# Why doubling the cube edge gives index 2

**Student:** A model perovskite memory oxide orders its cations, the cube edge doubles, and the symmetry goes from $Pm\bar3m$ to $Fm\bar3m$. Doubling three edges multiplies the volume by 8. So the index must be 8, and yet the subgroup is labelled with index 2.

**Lecturer:** Let us fix the model first. The undecorated crystal is an ideal, infinite perovskite $ABO_3$ with cube edge $a$. Vectors are given in units of $a$. The $B$ sites are the integer points $n=(n_1,n_2,n_3)$, $A$ sits at $(\tfrac12,\tfrac12,\tfrac12)$ plus integers, and oxygen sits midway between neighbouring $B$ sites. Now put two species on the $B$ sites: $B$ where $n_1+n_2+n_3$ is even, $B'$ where it is odd. The formula becomes $A_2BB'O_6$; with Sr, Fe and Mo it reads Sr$_2$FeMoO$_6$. All atoms stay at their ideal positions.

**Student:** And the doubled edge?

**Lecturer:** Translations that preserve the decoration have an even coordinate sum. They form the lattice

$$L_F=\{n\in\mathbb Z^3:\ n_1+n_2+n_3\ \text{even}\}.$$

The vector $(1,0,0)$ is missing and $(2,0,0)$ is present, so the cubic cell has edge $2a$. But $(1,1,0)$, $(1,0,1)$ and $(0,1,1)$ are present too. The cube of edge $2a$ holds four lattice points, and the volume per lattice point grows by $8/4=2$.

**Student:** Fine, that counts translations. The index of a space group in another one counts cosets of all operations. Why should the two agree?

## What the index counts

**Lecturer:** Write an operation as $(R|t)$, acting as $x\mapsto Rx+t$. Let $G$ be a space group with translation lattice $T$ and point group $P$, the set of all its linear parts $R$. A proper subgroup $H$ is *klassengleich*, a k-subgroup, if it is a space group with the same set $P$ of linear parts. Its lattice is $L=H\cap T$.

Take any $g\in G$. Some $h\in H$ has the same linear part, so $gh^{-1}$ is a translation. Hence $G=TH$, and every coset of $H$ has the form $tH$ with $t\in T$. Two translations give the same coset when their difference lies in $L$. Therefore

$$|G:H|=|T:L|.$$

**Student:** So the point group cancels.

**Lecturer:** Yes. In our crystal, $P=m\bar3m$ consists of the signed permutations of three coordinates, 48 of them. A signed permutation does not change the parity of $n_1+n_2+n_3$. So $(R|t)$ preserves the decoration when $t$ has even sum, and exchanges $B$ with $B'$ when $t$ has odd sum. The symmetry group of the decorated crystal is

$$H_F=\{(R|t):\ R\in P,\ t\in L_F\},$$

which is $Fm\bar3m$, and its index in $Pm\bar3m$ is 2.

## The student tries index 6

**Student:** I can break your scheme. Put $B$ on layers with even $n_3$ and $B'$ on layers with odd $n_3$. The lattice again has index 2. But the layers can be stacked along $x$, $y$ or $z$, with two choices of phase each. That gives six equivalent patterns, so the stabiliser has index 6.

**Lecturer:** Your count is right. The stabiliser of your pattern has lost the threefold rotations, because they turn $z$ into another axis. Its point group is $4/mmm$, so it is not a k-subgroup of $Pm\bar3m$, and the formula $|G:H|=|T:L|$ does not apply. Nor is it maximal: it lies inside the group $P4/mmm$ that keeps all of $T$ and has index 3. The total is $3\times2=6$.

**Student:** So the lattice must be invariant under the whole point group.

**Lecturer:** For a k-subgroup, it must. If $h=(R|s)\in H$ and $t\in L$, then $hth^{-1}$ is the translation $Rt$, and it belongs to $H$. Every $R\in P$ occurs in some $h$, so $PL=L$. Conjugation by any element of $G$ also acts on translations through its linear part, so $L$ is normal in $G$.

## The smallest model

**Student:** Then show me which indices are possible, without appealing to a table of subgroups.

**Lecturer:** Take the translations modulo 2. The quotient $T/2T$ has eight elements, the vectors with entries 0 and 1, added modulo 2. You can picture a $2\times2\times2$ block of $B$ sites with periodic boundaries. Modulo 2 we have $-1=1$, so the signs in $P$ disappear, and the point group acts by the six permutations of coordinates.

Any lattice between $2T$ and $T$ corresponds to a set of these eight vectors that is closed under addition. Invariance under $P$ means that the set is closed under permutations as well. I call such a set a submodule.

**Student:** Eight vectors give many subsets.

**Lecturer:** Permutations sort the vectors into 4 orbits: the zero vector, the three with one entry 1, the three with two entries 1, and $(1,1,1)$. A submodule is a union of orbits and contains zero. Check the cases:

- If it contains $(1,0,0)$, it contains all three unit vectors, and hence everything.
- If it contains $(1,1,0)$ and $(1,1,1)$, it contains their sum $(0,0,1)$, and again everything.
- What remains is zero alone, $\{0,(1,1,1)\}$, and zero with the three vectors of two entries 1.

So there are four submodules, with 1, 2, 4 and 8 elements.

**Student:** And the index is 8 divided by the number of elements?

**Lecturer:** Yes, since $|T:L|$ equals $|T/2T|$ divided by $|L/2T|$. To give the volumes a size, let the model have an assumed cube edge $a=$ 0.4 nm.

| Elements of $L/2T$ | Index | Lattice | Volume per lattice point (nm³) |
|---|---|---|---|
| 8 | 1 | original, edge $a$ | 0.0640 |
| 4 | 2 | face-centred, edge $2a$ | 0.128 |
| 2 | 4 | body-centred, edge $2a$ | 0.256 |
| 1 | 8 | primitive, edge $2a$ | 0.512 |

**Student:** There is my index 8, in the last row!

**Lecturer:** It belongs to a k-subgroup, but not to a maximal one. The lattice $2T$ lies inside $L_F$, so the group of all $(R|t)$ with $R\in P$ and $t\in 2T$ lies inside $H_F$. One can insert $Fm\bar3m$ between it and $Pm\bar3m$.

**Student:** By that argument, is the body-centred row also inside the face-centred one? It has fewer elements.

**Lecturer:** Look at its nonzero element, $(1,1,1)$. The sum is 3, which is odd, so the vector is not in $L_F$. The two middle rows are both maximal among the proper submodules. The groups of all $(R|t)$ with $R\in P$ and $t$ in one of these lattices are $Fm\bar3m$ with index 2 and $Im\bar3m$ with index 4.

We can count with finite groups as a check. Dividing everything by $2T$, the group $G/2T$ has 384 elements. The face-centred subgroup has 192 and the body-centred one 96. The ratios are 2 and 4.

**Student:** Is there a decoration that selects the index 4 group?

**Lecturer:** Put $B'$ on the sites whose three coordinates have equal parity, and $B$ on the rest. In the block of eight, two sites carry $B'$ and six carry $B$. A translation preserves this pattern when its own three coordinates have equal parity, and all signed permutations preserve it. Translations produce four different patterns. In both decorations the index is the number of equivalent patterns, that is, of translational domain states.

## Why a prime power?

**Student:** You chose to work modulo 2. Perhaps a maximal subgroup with index 6 appears if you work modulo 6.

**Lecturer:** The general argument excludes it. Let $H$ be a maximal k-subgroup of a three-dimensional space group $G$, with lattice $L$.

First, no invariant lattice $K$ lies strictly between $L$ and $T$. Suppose one did. Since $K$ is normal in $G$, the products $hk$ form a group $HK$. If such a product is a translation, then $h$ is a translation too, so $h\in L$ and $hk\in K$. The lattice of $HK$ is therefore $K$, and $HK$ lies strictly between $H$ and $G$. That contradicts maximality.

**Student:** So the quotient $M=T/L$ has no invariant subgroup except zero and itself.

**Lecturer:** Right. It is also finite, because $H$ is a space group and $L$ has rank three. Choose a prime $p$ that divides $|M|$. By Cauchy's theorem, $M$ has an element of order $p$. Multiplication by $p$ sends that element to zero, so on the finite group $M$ it is not injective, and therefore not surjective. Its image $pM$ is an invariant subgroup smaller than $M$. Hence $pM=0$.

**Student:** Which says that $pT$ lies inside $L$.

**Lecturer:** And then $M$ is a quotient of $T/pT$, which is the three-dimensional vector space $\mathbb F_p^3$ over the field of $p$ elements. So $M$ is an irreducible representation of $P$ over $\mathbb F_p$, with dimension $d$, and

$$|G:H|=|T:L|=p^d,\qquad d=1,\,2\ \text{or}\ 3.$$

Index 6 is impossible, and so is index 12. For $p=2$ our model gives $d=1$ for $Fm\bar3m$ and $d=2$ for $Im\bar3m$.

**Student:** You have shown $p$ and $p^2$. Does $p^3$ occur, or is it just an upper bound?

**Lecturer:** It occurs in the same crystal for each odd $p$. Take a nonzero submodule of $\mathbb F_p^3$ and a vector $v\ne0$ in it. Some entry is nonzero, say $v_1$. Let $m_x$ reverse the first coordinate. Then

$$v-m_xv=2v_1\,(1,0,0).$$

For odd $p$ the factor $2v_1$ can be inverted, so $(1,0,0)$ is in the submodule. Permutations supply the other unit vectors, and the submodule is everything. Thus $L=pT$ and the index is $p^3$. For $p=3$, that is 27.

**Student:** And for $p=2$ the factor 2 vanishes, which is where the extra lattices come from.

**Lecturer:** For this point group, yes. The maximal k-subgroups of $Pm\bar3m$ have the indices 2, 4 and $p^3$ with $p$ odd.

**Student:** You have derived invariant lattices. I still need a subgroup for each.

**Lecturer:** $Pm\bar3m$ contains every $(R|0)$ with $R\in P$. For an invariant $L$, the operations $(R|t)$ with $t\in L$ therefore form a k-subgroup $H$. If $L$ is a maximal invariant lattice, then $H$ is maximal: a group between $H$ and $G$ has point group $P$ and an invariant lattice between $L$ and $T$, so it equals $H$ or $G$.

## Fewer symmetries, smaller steps

**Student:** Would a lower point group allow index $p$ for odd primes?

**Lecturer:** Try a square net in the plane whose point group is the rotation group 4. Now $T/pT=\mathbb F_p^2$, and the rotation $(x,y)\mapsto(-y,x)$ has characteristic polynomial $\lambda^2+1$. An invariant line exists when $\lambda^2=-1$ has a solution modulo $p$. For odd $p$ this requires an element of order 4 in the multiplicative group of $\mathbb F_p$. That group is cyclic with $p-1$ elements, so the condition is $p\equiv1\pmod 4$. For $p=2$, $\lambda=1$ is a solution.

**Student:** Give me the lattice for $p=5$.

**Lecturer:** Take $\lambda=2$, since $2^2+1=5$. The vectors $(2,1)$ and $(-1,2)$ span the invariant lattice. The rotation sends the first to the second and the second to minus the first. The determinant is $2\cdot2+1\cdot1=5$, so the index is 5.

**Student:** Then the square net whose point group contains mirrors besides these rotations has index 5 as well.

**Lecturer:** No. Reverse $x$: the vector $(2,1)$ becomes $(-2,1)$, which is $(3,1)$ modulo 5. A multiple of $(2,1)$ with second entry 1 is $(2,1)$ itself, so the line is not preserved. The mirror exchanges it with the line of the other root, $\lambda=3$. No invariant line is left, and the index is $p^2=$ 25.

For the rotation groups 3 and 6 on a hexagonal net, the equation is $\lambda^2+\lambda+1=0$. The sixfold rotation is minus a threefold one, so it has the same invariant lines. Here is the planar result:

| Point group | Index $p$ | Index $p^2$ |
|---|---|---|
| 4 | $p=2$ or $p\equiv1\pmod 4$ | $p\equiv3\pmod 4$ |
| 3 and 6 | $p=3$ or $p\equiv1\pmod 3$ | $p\equiv2\pmod 3$ |

The second row follows in the same way: for $p\ne3$ a solution is an element of order 3 in the multiplicative group, and for $p=3$, $\lambda=1$ solves the equation. With $p=7$, for instance, $\lambda=2$ works, and the vectors $(1,-2)$ and $(2,3)$ in the hexagonal basis span a lattice of index 7.

## One lattice, two different subgroups

**Student:** So I reduce the point group modulo $p$, and that tells me everything about the maximal k-subgroups.

**Lecturer:** It tells you the candidate lattices and their indices. Two questions remain: whether a subgroup with that lattice exists, and how many there are.

For existence, consider a plane group with the glide $g:(x,y)\mapsto(x+\tfrac12,-y)$ and a rectangular lattice. The lattice with even $x$-translations is invariant and has index 2. A k-subgroup with this lattice would contain an operation with the linear part of $g$. Its translation part is $(k+\tfrac12,\,l)$ with integers $k$ and $l$, and its square is the translation $(2k+1,0)$. That is odd, so it is not in the lattice. No such subgroup exists.

**Student:** And for three times the period?

**Lecturer:** Choose $k=1$ and $l=0$. The square is $(3,0)$, which is allowed, so this index 3 does occur.

**Student:** Back to the oxide, then. There the subgroup exists. Is it at least unique for the lattice $L_F$?

**Lecturer:** Decorate the $A$ sites instead. Give the site $n+(\tfrac12,\tfrac12,\tfrac12)$ one of two species according to the parity of $n_1+n_2+n_3$, and leave all $B$ sites equal. The translations that survive form $L_F$ again. Now invert through the $B$ site at the origin. The $A$ site at $(\tfrac12,\tfrac12,\tfrac12)$ goes to $(-\tfrac12,-\tfrac12,-\tfrac12)$, for which $n=(-1,-1,-1)$. The sum has changed from even to odd, so the inversion exchanges the two $A$ species.

**Student:** While it preserved the $B$ decoration.

**Lecturer:** So the two stabilisers are different subgroups. Shifting the origin by $(\tfrac12,\tfrac12,\tfrac12)$ turns one into the other, so both are of type $Fm\bar3m$, with the same lattice and the same index 2.

## A length to go with the index

**Student:** Can I see the index 2 in a wave, not just in a list of cosets?

**Lecturer:** The $B$ decoration is the sign $(-1)^{n_1+n_2+n_3}$. At position $r=an$ this equals $e^{iq\cdot r}$ with

$$q=\frac{\pi}{a}(1,1,1),\qquad \frac{2\pi}{|q|}=\frac{2a}{\sqrt3}.$$

With the assumed edge, the period along the cube diagonal direction is 0.462 nm. Successive layers of $B$ sites in that direction are half as far apart, 0.231 nm, and they alternate between $B$ and $B'$.

The sign $(-1)^{n_1+n_2+n_3}$ is the wave $e^{iq\cdot r}$ read off at the $B$ sites, and the figure shows the real part of this wave against the distance $s$ from the origin along the cube diagonal, for $a=$ 0.4 nm. The $B$ layers sit on the crests and the $B'$ layers in the troughs, so a shift by one layer exchanges the species and a shift by two restores the pattern.

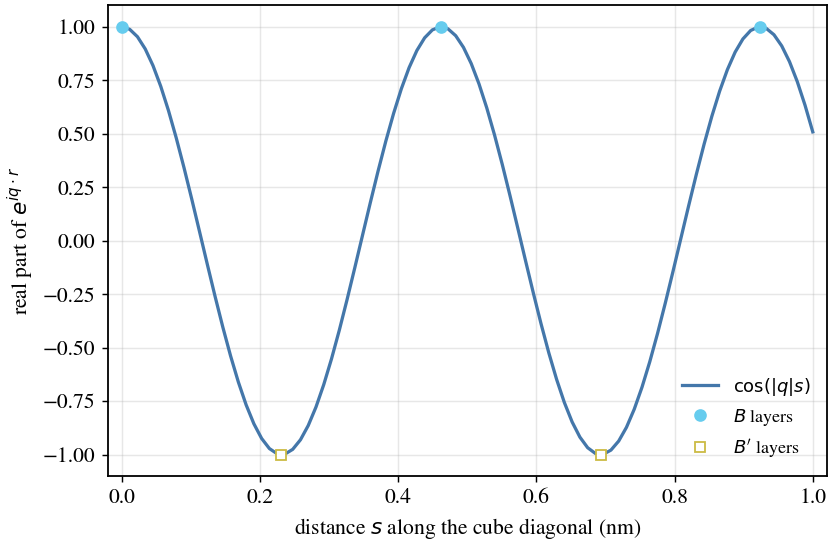

**Student:** Two layers per period, two signs, index 2. And the factor 8 I began with?

**Lecturer:** It is the volume of the cube of edge $2a$ compared with that of edge $a$. Divide by the four lattice points in the larger cube, and you have

$$|Pm\bar3m:Fm\bar3m|=\frac{8}{4}=2=p^d\quad\text{with }p=2,\ d=1.$$